QUESTION

Net small-polaron hopping current in a field: where do the Gaussian factor and the T^(−1/2) come from?

I am modelling the oxide layer of a resistive memory cell, with Pr0.7Ca0.3MnO3 above its ordering temperature in mind. Carriers are small polarons that hop between equivalent neighbouring sites. A hop along the field lowers the carrier's energy by D = qFa, where F is the field and a the hop distance. I want to fit the current with

net rate ∝ (kT)^(−1/2) exp(−Ea/kT) exp(−D²/(16 Ea kT)) sinh(D/(2kT)).

Can this be derived in two ways that do not lean on each other, with the prefactor, and what does each way assume?

ANSWER

The formula holds, and with its prefactor it reads

k₊ − k₋ = (J²/ħ) √(π/(Ea kT)) exp(−Ea/kT) exp(−D²/(16 Ea kT)) sinh(D/(2kT)).   (1)

Here k₊ and k₋ are the rates of hops along and against the field, J is the transfer integral between neighbouring sites, and k without a subscript is Boltzmann's constant. The first derivation follows a classical lattice through a level crossing. The second keeps the phonons quantum mechanical and takes the classical limit at the end.

SETUP AND CONVENTIONS

The carriers have charge q = +e. The field points along +x, which is an axis of a simple cubic lattice of sites with spacing a. Absence of order enters as a premise: all sites have the same energy when F = 0.

The lattice around a carrier is relaxed before each hop. Let λ be the energy the lattice would release if the carrier were moved suddenly to the next site at D = 0 and the lattice then settled. Define Ea = λ/4. Both derivations show that this Ea is the activation energy at vanishing field.

The field changes the site energies and leaves J and λ unchanged. If k(D) is the rate of a hop that lowers the energy by D, then k₊ = k(D) and k₋ = k(−D).

From rate to current: let a fraction c of the sites be occupied, with at most one carrier per site and no correlation between neighbouring occupations. A hop needs a filled site and an empty target, which has probability c(1 − c) in either direction. There are 1/a² chains per unit area, so the current density is

j = (q/a²) c(1 − c) (k₊ − k₋).   (2)

Hops perpendicular to the field carry no current along it.

DERIVATION 1: A CLASSICAL LATTICE PASSING THROUGH A CROSSING

Step 1, the energy curves. Describe the lattice by one classical coordinate x with mass M and spring constant K. With the carrier on the first or the second site the energies are

E₁(x) = K x²/2,
E₂(x) = K (x − d)²/2 − D.

After a sudden move at x = 0 the lattice releases K d²/2, so λ = K d²/2.

Step 2, the crossing. The gap is E₂ − E₁ = λ − D − K d x. It vanishes at x* = (λ − D)/(K d). The energy needed to get there from the bottom of the first well is

E₁(x*) = K (x*)²/2 = (λ − D)²/(4λ).

At D = 0 this is λ/4 = Ea.

Step 3, one passage. Let the lattice go through x* at constant velocity v, and put t = 0 at the crossing. The gap is then −K d v t. To first order in J, the amplitude to be on the second site after the passage is

A = −(iJ/ħ) ∫ dt exp(−i K d v t²/(2ħ)),

with t running from −∞ to ∞. This is a Fresnel integral whose squared modulus is 2πħ/(K d |v|). The probability of transfer in one passage is therefore

P(v) = |A|² = 2πJ²/(ħ K d |v|).

Step 4, the number of passages. In thermal equilibrium in the first well, the position density at the crossing is

p(x*) = √(K/(2πkT)) exp(−E₁(x*)/kT),

and the velocity has the Maxwell density f(v) = √(M/(2πkT)) exp(−M v²/(2kT)). Passages with velocity in dv occur at the rate p(x*) |v| f(v) dv. A transfer can happen in either direction of motion, so v runs over both signs:

k(D) = p(x*) ∫ dv |v| P(v) f(v).

The product |v| P(v) does not depend on v, and f integrates to 1. The mass drops out:

k(D) = [2πJ²/(ħ K d)] √(K/(2πkT)) exp(−E₁(x*)/kT).

The first-order P exceeds 1 for speeds below v_J = 2πJ²/(ħ K d). These speeds contribute at most 2 v_J² f(0) to the integral. That is of order J⁴, while the result is of order J², so they do not affect the leading order.

Step 5, the rate. Since K d² = 2λ,

k(D) = (J²/ħ) √(π/(λkT)) exp(−(λ − D)²/(4λkT)).   (3)

Step 6, the net rate. Put λ = 4Ea and expand the square:

(4Ea − D)²/(16 Ea kT) = Ea/kT − D/(2kT) + D²/(16 Ea kT).

The first and third terms are the same for D and −D. The middle one changes sign. Hence

k(D) − k(−D) = (J²/ħ) √(π/(4Ea kT)) exp(−Ea/kT) exp(−D²/(16 Ea kT)) [exp(D/(2kT)) − exp(−D/(2kT))].

The bracket is 2 sinh(D/(2kT)), and 2√(π/(4Ea kT)) = √(π/(Ea kT)). This is equation (1).

In this picture the factor (kT)^(−1/2) is the normalisation of the thermal position density. The Gaussian in D comes from the curvature of the energy curves: the barrier (λ − D)²/(4λ) is quadratic in D, and its linear part supplies the sinh.

DERIVATION 2: QUANTUM PHONONS AND A CORRELATION FUNCTION

Step 1, the Hamiltonians. Let the phonon modes j have frequencies ω_j and operators b_j, measured from the lattice relaxed around the first site. Without the zero-point energy, which is common to both,

H₁ = Σ ħω_j b_j† b_j,
H₂ = Σ ħω_j (b_j† − g_j)(b_j − g_j) − D,

with real g_j. Write S_j = g_j². In the phonon vacuum of H₁ the mean of H₂ − H₁ is Σ ħω_j S_j − D, so λ = Σ ħω_j S_j.

The modes form a continuous band that excludes ω = 0, with a coupling weight that is smooth and goes smoothly to zero at both band edges. Sums over j stand for integrals over this band.

Step 2, the golden rule. Write the energy-conserving delta function as a time integral. The rate becomes

k(D) = (J²/ħ²) ∫ dt ⟨exp(iH₁t/ħ) exp(−iH₂t/ħ)⟩,

where the average is thermal with respect to H₁.

Step 3, the average. The displacement operator U = exp[Σ g_j(b_j† − b_j)] gives H₂ = U H₁ U† − D. With

A(t) = Σ g_j [b_j† exp(iω_j t) − b_j exp(−iω_j t)],

the average is exp(iDt/ħ) ⟨exp(A(t)) exp(−A(0))⟩. Two rules for operators linear in b and b† finish the job.

First, exp(X) exp(Y) = exp(X + Y) exp([X, Y]/2). Here [A(t), −A(0)]/2 = −i Σ S_j sin ω_j t.

Second, a thermal average over harmonic modes obeys ⟨exp(Z)⟩ = exp(⟨Z²⟩/2). For Z = A(t) − A(0) this gives ⟨Z²⟩/2 = −Σ S_j coth(x_j)(1 − cos ω_j t), with x_j = ħω_j/(2kT).

So

k(D) = (J²/ħ²) ∫ dt exp(iDt/ħ) exp{−Σ S_j [coth(x_j)(1 − cos ω_j t) + i sin ω_j t]}.   (4)

At long times the cosine and sine sums die out, and the second exponential tends to the constant exp(−Σ S_j coth x_j). The time integral of exp(iDt/ħ) times a constant is proportional to δ(D). It vanishes for D ≠ 0, so the constant may be subtracted. What remains decays and can be integrated.

Step 4, shifting the time. The identity

coth(x) cos θ − i sin θ = cos(θ + ix)/sinh(x)

suggests the new variable s = t + iħ/(2kT). The subtracted integrand is analytic and decays at both ends of the strip between the two lines, so s may be taken real. The factor exp(iDt/ħ) turns into exp(D/(2kT)) exp(iDs/ħ), and

k(D) = exp(D/(2kT)) W(D),
W(D) = (J²/ħ²) ∫ ds exp(iDs/ħ) exp{−Σ S_j [coth x_j − cos(ω_j s)/sinh x_j]},   (5)

with the same constant subtracted. The second exponential is even in s, so W(D) = W(−D). Therefore

k(D) − k(−D) = W(D) [exp(D/(2kT)) − exp(−D/(2kT))] = 2 sinh(D/(2kT)) W(D).   (6)

No classical limit has been taken up to here. The sinh factor holds for any phonon energies in the band.

Step 5, the classical limit. Set s = ħu, ε_j = ħω_j and λ_j = ε_j S_j. Because coth x − 1/sinh x = tanh(x/2), the exponent in W is

−Σ (λ_j/ε_j) [tanh(ε_j/(4kT)) + (1 − cos ε_j u)/sinh(ε_j/(2kT))].

Now scale all phonon energies down together, ε_j = η e_j with η → 0, at fixed λ_j, kT and D. For fixed u the two parts tend to

Σ λ_j/(4kT) = λ/(4kT) = Ea/kT,
Σ λ_j kT u² = λkT u².

The limit may be taken under the integral. For |u| below a small multiple of 1/η the integrand is bounded by a Gaussian in u. Beyond that range the second part of the sum is at least a positive constant divided by η², so the decaying tail that is left after the subtraction is exponentially small. The subtracted constant is exponentially small for the same reason.

Step 6, the Gaussian integral. With ds = ħ du,

W(D) = (J²/ħ) exp(−Ea/kT) ∫ du exp(iDu − λkT u²)
     = (J²/ħ) exp(−Ea/kT) √(π/(λkT)) exp(−D²/(4λkT)).

Put λ = 4Ea and insert W in (6). The factor 2√(π/(4Ea kT)) is again √(π/(Ea kT)), and equation (1) follows for D ≠ 0. Its value at D = 0 is zero, as the symmetry between the two directions requires.

In this picture (kT)^(−1/2) is the width in time of the correlation function, and the Gaussian in D is its Fourier transform.

WHAT THE FORMULA SAYS ABOUT A FIT

Low field. For D much smaller than both 2kT and 4√(Ea kT), sinh(D/(2kT)) → D/(2kT) and the Gaussian → 1. Equations (1) and (2) then give the conductivity

σ = j/F = (q²/a) c(1 − c) [J²/(2ħkT)] √(π/(Ea kT)) exp(−Ea/kT).

With c, a and J fixed, plot ln(σT^(3/2)) against 1/T. The slope is −Ea/k.

Any fixed field. Divide the sinh out first. The logarithm of j√T/sinh(D/(2kT)) is linear in 1/T with slope −(Ea + D²/(16Ea))/k. The field raises this apparent energy, although the barrier for the forward hop falls as long as D < λ.

High field. Setting the derivative of (1) with respect to D to zero gives

D = 4Ea coth(D/(2kT)).

The left side rises with D and the right side falls, so there is one solution. The net rate has its maximum there and decreases beyond it.

A worked model. No material data enter the following numbers. Take T = 300 K and a layer of thickness 10 nm, with the whole voltage dropping uniformly across it. The assumed parameters are a = 0.4 nm, Ea = 150 meV, J = 5 meV, a phonon energy ħω = 20 meV and an occupied fraction c = 0.3, which amounts to one carrier per Ca.

At 0.5 V:
  D = 20 meV
  Gaussian factor = 0.994
  j = 2.71 × 10⁴ A/cm²

At 3 V:
  D = 120 meV
  Gaussian factor = 0.793
  j = 2.75 × 10⁵ A/cm²

A sinh law without the Gaussian, with the same parameters, would give 1.26 times the current at the higher voltage. The apparent energy Ea + D²/(16Ea) is 156 meV there. The maximum of the current lies at 15 V, so both voltages are on the rising side.

The plot below shows j against the voltage with and without the Gaussian factor, at T = 300 K for the 10 nm layer, with a = 0.4 nm, Ea = 150 meV, J = 5 meV and c = 0.3. The curves nearly coincide at low voltage and separate as it rises. With the Gaussian the current turns over at the marked voltage, while the sinh law alone keeps growing.

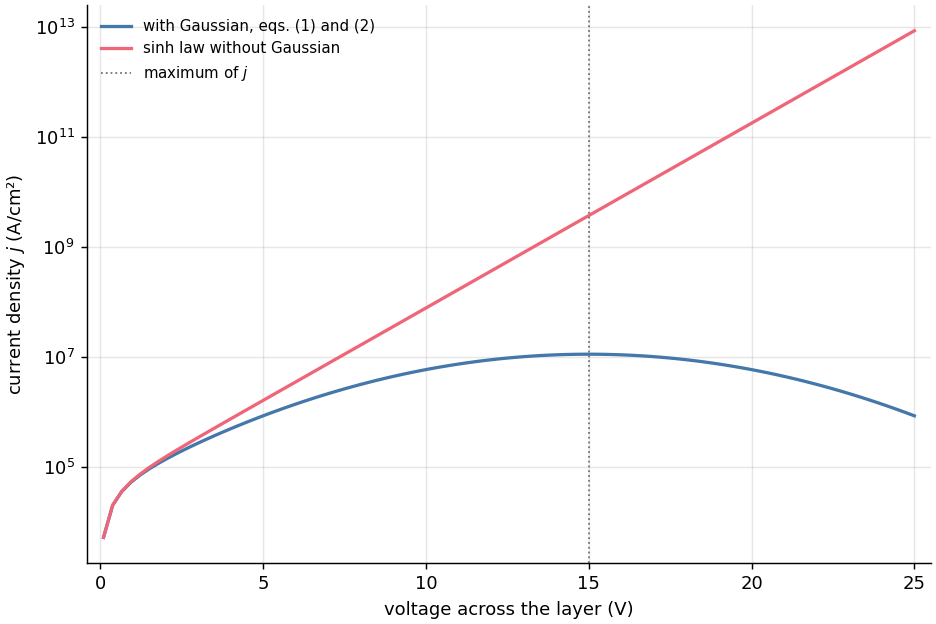

WHAT EACH ROUTE ASSUMES

Both routes assume:
- equivalent sites, and hops between nearest neighbours;
- a lattice that reaches thermal equilibrium around the carrier before the next hop;
- harmonic lattice energies with the same stiffness before and after the hop;
- a coupling J that does not depend on the lattice coordinates and enters to order J²;
- a field that changes the site energies alone.

The step from the rate to the current adds uncorrelated occupations and a uniform carrier density.

Derivation 1 also assumes:
- one classical coordinate;
- uniform motion through each crossing;
- no interference between successive passages, so that their probabilities add.

Its small parameter is the transfer probability per passage. At the thermal speed √(kT/M), and with ω = √(K/M), it is

P = 2πJ²/(ħω √(2λkT)).

The model above has P = 0.0446.

Derivation 2 also assumes:
- a continuous phonon band with smooth coupling, so that the correlation function settles instead of recurring;
- the golden rule;
- phonon energies that tend to zero compared with kT, at fixed λ.

It needs no trajectory and no crossing point. The last assumption enters after (6), so it affects W and leaves the sinh untouched. Its effect on the activation factor can be read from Step 5. For a narrow band around ħω, the exponent Ea/kT is replaced by (λ/ħω) tanh(ħω/(4kT)), which in the model is 0.988 times Ea/kT.

The routes therefore share the harmonic lattice and the weak coupling J. They differ in how the lattice moves and in how the transfer is counted, and they agree on all factors of (1), including the prefactor.